# How does the retreat of a Cu line edge on SiO₂ respond to thickness, time, temperature and hydrogen?

## Question

I am modelling a Cu line on SiO₂, 10 nm thick and 50 µm wide, annealed in hydrogen for 3600 s at 800 K. Each long edge retreats by surface diffusion and gathers the displaced metal into a rim. How does the distance of retreat respond if I change one thing at a time?

- (a) The film is twice as thick.
- (b) The anneal is twice as long.
- (c) The anneal is 50 K hotter.
- (d) A change of hydrogen pressure multiplies the surface diffusivity by an assumed factor of 3.
- (e) A change of hydrogen pressure raises the surface energy of the metal by an assumed 2 %.
- (f) The film is half as thick.

I would like to get the sign and rough size by reasoning before I calculate. Can I treat the retreat as a diffusion length, proportional to $\sqrt t$ and independent of thickness?

## Answer

No. The edge has to carry its rim along, and the rim grows as the edge moves. For a film of thickness $h$ with a small contact angle $\theta$, the retreat at late times $t$ is, to leading order,

$$x_0=\left(\frac52\right)^{2/5}\left(\frac{\theta}{h}\right)^{3/5}(Bt)^{2/5},\tag{1}$$

where $B$ is the surface mobility defined below. Change (a) reduces the retreat, and changes (b) to (e) increase it. Change (f) takes the model line out of the range of (1), because the film breaks on the inner side of the rim before the anneal ends.

### The model

The premises are these.

1. The surface energy $\gamma$ and surface diffusivity $D_s$ are isotropic, and metal moves by diffusion along its free surface alone. The film has no stress or grain boundaries, and the oxide is flat and rigid. Hydrogen acts through the values of $\gamma$ and $D_s$.
2. The edge stays straight, and the line is wide enough for each edge to be that of a semi-infinite film. The height is $y(x,t)$, the contact line is at $x_e(t)$, and $y\to h$ as $x\to\infty$. The origin is where a vertical step of the same volume would stand.
3. The contact angle obeys Young's equation, $\gamma\cos\theta=\gamma_{\rm sub}-\gamma_{\rm int}$, where $\gamma_{\rm sub}$ and $\gamma_{\rm int}$ are the energies of the bare oxide and of the interface. No metal crosses the contact line.
4. Slopes are small, so $\tan\theta$ is replaced by $\theta$, in radians.

The curvature is then $\kappa=-y_{xx}$, with subscripts $x$ and $t$ denoting derivatives. By the Gibbs–Thomson relation the chemical potential is $\gamma\Omega\kappa$, with $\Omega$ the atomic volume. If $\nu$ atoms per unit area diffuse down its gradient, the volume flux per unit length of edge is $J=By_{xxx}$. Conservation of volume, $y_t=-J_x$, gives

$$y_t=-By_{xxxx},\qquad B=\frac{D_s\gamma\Omega^2\nu}{k_BT},\qquad D_s=D_0e^{-Q/k_BT}.\tag{2}$$

At the contact line $y=0$, $y_x=\theta$ and $y_{xxx}=0$.

For the numbers I assume $\gamma$ = 1.5 J/m², $\theta$ = 0.3 rad, $\Omega$ = 0.012 nm³, $\nu$ = 20 nm⁻², $D_0$ = 0.03 cm²/s and $Q$ = 0.8 eV, all independent of temperature. They give $B$ = 1.07 × 10⁷ nm⁴/s at 800 K. Every numerical result below belongs to this model line and is not a measured property of Cu on SiO₂.

### The exponents by reasoning

Let the rim have width $\ell$. The contact angle fixes its slope, so its height is of order $\theta\ell$. It holds the metal removed from the uncovered strip:

$$\theta\ell^2\sim hx_e.$$

Its curvature is of order $\theta/\ell$ and varies over the distance $\ell$, which drives a flux $J\sim B\theta/\ell^2$. Moving a mound of height $\theta\ell$ at speed $U=dx_e/dt$ takes a flux $U\theta\ell$. Equating the two fluxes,

$$U\sim\frac{B}{\ell^3}\sim B\left(\frac{\theta}{hx_e}\right)^{3/2}.$$

The edge slows as it goes, because a larger rim has gentler curvature gradients and more metal to move. Integration gives $x_e^{5/2}\sim(\theta/h)^{3/2}Bt$, which has the exponents of (1).

### The changes by reasoning

**(a) Thickness.** A thicker film feeds more metal into the rim per unit distance, so the rim is larger and slower at each position. Doubling $h$ multiplies the retreat by $2^{-3/5}$, or 0.66. The time needed to reach a fixed distance grows by $2^{3/2}$, or 2.83.

**(b) Time.** The second half of the longer anneal starts with a rim already in place, so it adds less than the first. The factor is $2^{2/5}$, or 1.32, against 1.41 for a diffusion length.

**(c) Temperature.** Heating raises $D_s$ and lowers the factor $1/k_BT$ in $B$. The net response is

$$\frac{d\ln x_0}{dT}=\frac{2}{5T}\left(\frac{Q}{k_BT}-1\right).$$

Here $Q/k_BT$ is 11.6, so the response is positive. Holding this slope constant over 50 K predicts a factor of 1.30. A plot of $\ln(x_0T^{2/5})$ against $1/k_BT$ has slope $-2Q/5$, so the retreat shows an apparent activation energy of 0.32 eV although the diffusion barrier is 0.8 eV.

**(d) Diffusivity.** Mobility and time enter as the product $Bt$, so faster diffusion acts like a longer anneal. The factor is the two-fifths power of 3, or 1.55. Since $x_0$ depends on $B^2/h^3$, a film thicker by a factor of 2.08 cancels it.

**(e) Surface energy.** A larger $\gamma$ raises $B$ in proportion. It also steepens the edge: at fixed $\gamma_{\rm sub}-\gamma_{\rm int}$, Young's equation gives $d\theta/d\ln\gamma=\cot\theta$. Both effects increase the retreat:

$$\frac{d\ln x_0}{d\ln\gamma}=\frac25+\frac35\,\frac{\cot\theta}{\theta}.$$

The second term is 6.47 at the assumed angle, more than ten times the first. Holding this logarithmic slope constant, a rise of 2 % predicts a factor of 1.15. In the opposite direction, a fall of 4.5 % in $\gamma$ brings $\theta$, and with it the prefactor of (1), to zero.

**(f) Half the thickness.** Equation (1) suggests a factor $2^{3/5}$, or 1.52, provided that the film stays continuous. Checking that condition takes the shape of the rim.

### The calculation

Introduce

$$u=\frac yh-1,\qquad \xi=\frac{\theta(x-x_e)}{h},\qquad X=\frac{\theta x_e}{h},\qquad \tau=\frac{B\theta^4t}{h^4}.$$

With a dot for $d/d\tau$, equation (2) and the volume balance become

$$u_\tau-\dot Xu_\xi+u_{\xi\xi\xi\xi}=0,\qquad \int_0^\infty u\,d\xi=X,\tag{3}$$

with $u=-1$, $u_\xi=1$ and $u_{\xi\xi\xi}=0$ at $\xi=0$, and $u\to0$ far ahead. No parameter remains.

Define $p$ by $\dot X=p^{-3}$. The rim width $\ell=(B/U)^{1/3}$ is then $ph/\theta$, and the rim height is of order $ph$. "Late times" means $p\gg1$, a rim much taller than the film. Expand as

$$u=p\,f(z)+g(z)+\dots,\qquad z=\xi/p.$$

**Leading order.** The volume balance makes $X$ of order $p^2$, so $\dot p$ and $u_\tau$ are of order $p^{-4}$. The other two terms of the differential equation are of order $p^{-3}$ and must balance each other: $f''''=f'$. One integration from infinity gives $f'''=f$.

The solutions are exponentials whose rates are the cube roots of unity, and two of the three decay. The conditions $f(0)=0$ and $f'(0)=1$ select

$$f(z)=\frac{2}{\sqrt3}\,e^{-z/2}\sin\frac{\sqrt3\,z}{2}.\tag{4}$$

The zero-flux condition holds as well, since $f'''(0)=f(0)=0$. The area is $\int_0^\infty f\,dz=-f''(0)=1$. Hence $X=p^2$ and $\dot X=X^{-3/2}$, which integrates to

$$X=p_0^2,\qquad p_0=\left(\frac{5\tau}{2}\right)^{1/5}.$$

Restoring the units gives (1), prefactor included.

**Next order.** With $\dot p=1/(2p^4)$ and $u_\tau=\dot p\,(f-zf')$ to leading order, the terms in $p^{-4}$ require

$$g''''-g'=\tfrac12(zf'-f),\qquad g(0)=-1,\quad g'(0)=g'''(0)=0.$$

Substitution, using $f'''=f$, confirms the decaying solution

$$g=f''-\tfrac12zf+\tfrac1{12}z^2f'.$$

Since $\int_0^\infty zf\,dz=1$, its three terms contribute areas $-1$, $-\tfrac12$ and $-\tfrac16$. Thus $X=p^2-\tfrac53p$. Integrating $d\tau=p^3\,dX$ gives $\tau=\tfrac25p^5-\tfrac5{12}p^4$, whose inverse for large $p$ is $p=p_0+\tfrac5{24}$. Then $X=p_0^2-\tfrac54p_0$, and the two-term retreat is

$$x_1=x_0\left(1-\frac{5}{4p_0}\right).\tag{5}$$

**The valley.** The profile (4) oscillates, so a valley lies on the inner side of the rim. Its floor is at $z_v=8\pi/(3\sqrt3)$, where $f=-m$, $f'=0$ and $f''=m$, with $m=e^{-z_v/2}$ = 0.0891. There $g=m(1+z_v/2)$. To the same order as (5), the film thickness at the floor is

$$\frac{y_v}{h}=1-m\left(p_0-\frac{19}{24}-\frac{z_v}{2}\right).\tag{6}$$

It vanishes when $p_0$ reaches

$$p_c=\frac1m+\frac{19}{24}+\frac{z_v}{2},$$

which is 14.4. The valley then touches the oxide and cuts the rim off from the film. Equations (1) and (5) therefore apply under premises 1 to 4 in the window $1\ll p_0<p_c$.

### The changes by calculation

For the reference anneal $\tau$ is 3.12 × 10⁴ and $p_0$ is 9.52. Equation (1) gives a retreat of 3.02 µm, and (5) lowers it to 2.62 µm.

In case (c), equation (2) multiplies $B$ by 1.86. In case (e), Young's equation gives a new angle of 0.358 rad. The table lists the results of (1), (5) and (6), with ratios taken to the reference anneal at the same order.

| Case | Ratio of $x_0$ | $p_0$ | $x_1$ (µm) | Ratio of $x_1$ | $y_v/h$ |
|---|---|---|---|---|---|
| Reference | 1 | 9.5 | 2.62 | 1 | 0.44 |
| (a) Twice the thickness | 0.66 | 5.5 | 1.54 | 0.59 | 0.80 |
| (b) Twice the time | 1.32 | 10.9 | 3.53 | 1.35 | 0.31 |
| (c) 50 K hotter | 1.28 | 10.8 | 3.42 | 1.31 | 0.33 |
| (d) Diffusivity × 3 | 1.55 | 11.9 | 4.19 | 1.60 | 0.23 |
| (e) Surface energy + 2 % | 1.12 | 11.0 | 3.00 | 1.14 | 0.31 |

Each sign is as predicted. The ratios of $x_0$ in (c) and (e) lie below the constant-slope estimates, because those slopes decrease as $T$ and $\theta$ rise.

The second term of (5) strengthens each of the five effects. Since $p_0^2=\theta x_0/h$, each change moves $p_0$ in the same direction as $x_0$, and the bracket in (5) increases with $p_0$. The shift in the ratio is largest in (a), where the rim is lowest relative to the film.

The valley floor stays above the oxide in every row. The centre of the line lies at least 26 decay lengths $2p_0h/\theta$ of the profile (4) from either edge, consistent with premise 2.

### Why half the thickness is different

Setting $p_0=p_c$ gives the two-term estimate of the time at which the film breaks:

$$t_c=\frac25\,p_c^5\,\frac{h^4}{B\theta^4}.$$

The factor $h^4/(B\theta^4)$ is the time unit of the parameter-free problem (3). Halving the thickness therefore divides $t_c$ by 16, from about 2.9 × 10⁴ s to about 1800 s, which is shorter than your anneal of 3600 s. By the end of the anneal $p_0$ would be 16.6, beyond $p_c$.

The prediction for (f) is thus a detached strip of metal along each edge, cut off when the retreat is about 3.2 µm. The factor $2^{3/5}$ describes the leading-order retreat at times before that break.

The retreat after 3600 s at 800 K is plotted against thickness on logarithmic axes, with $\theta$ = 0.3 rad and $B$ held fixed. The leading order (1) falls as $h^{-3/5}$, and the two-term result (5) lies below it by a fraction that grows with $h$. To the left of the vertical line, at about 5.9 nm, the film breaks before the anneal ends and neither curve applies.

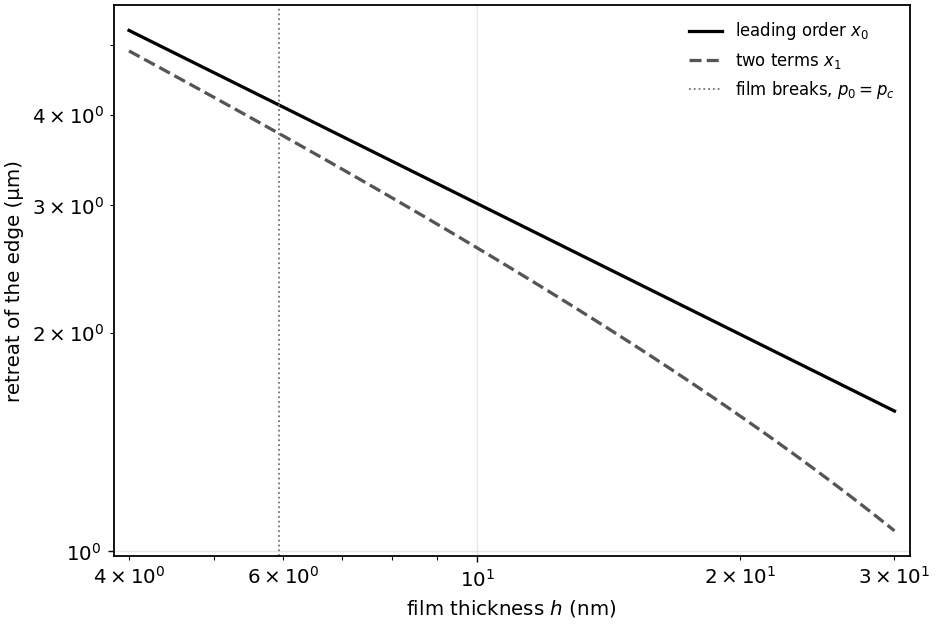

### Which ratios survive at a steep edge

Drop premise 4, and take a rim much taller than $h$ that moves steadily at speed $U$. Let $s$ be the arc length from the contact line and $\varphi$ the angle of the tangent, so that $dy/ds=\sin\varphi$. The flux is $J=B\,d^2\varphi/ds^2$, and steady motion requires $J=U(y-h)$. Differentiating,

$$\frac{d^3\varphi}{ds^3}=\frac{U}{B}\sin\varphi,$$

with $\varphi=\theta$ and $d^2\varphi/ds^2=0$ at the contact line.

With lengths measured in $\ell=(B/U)^{1/3}$, the one remaining parameter is $\theta$. A solution that flattens far ahead therefore has an area $a(\theta)\ell^2$, and (4) shows that $a\to\theta$ for small angles. The volume balance $a\ell^2=hx_e$ then gives (1) with $a(\theta)$ in place of $\theta$.

While such a rim remains attached to the film, the leading-order ratios for (a) to (d) are independent of the contact angle, because $a(\theta)$ cancels from them. The ratio for (e) depends on $a(\theta)$, and its tabulated value rests on the small-slope premise.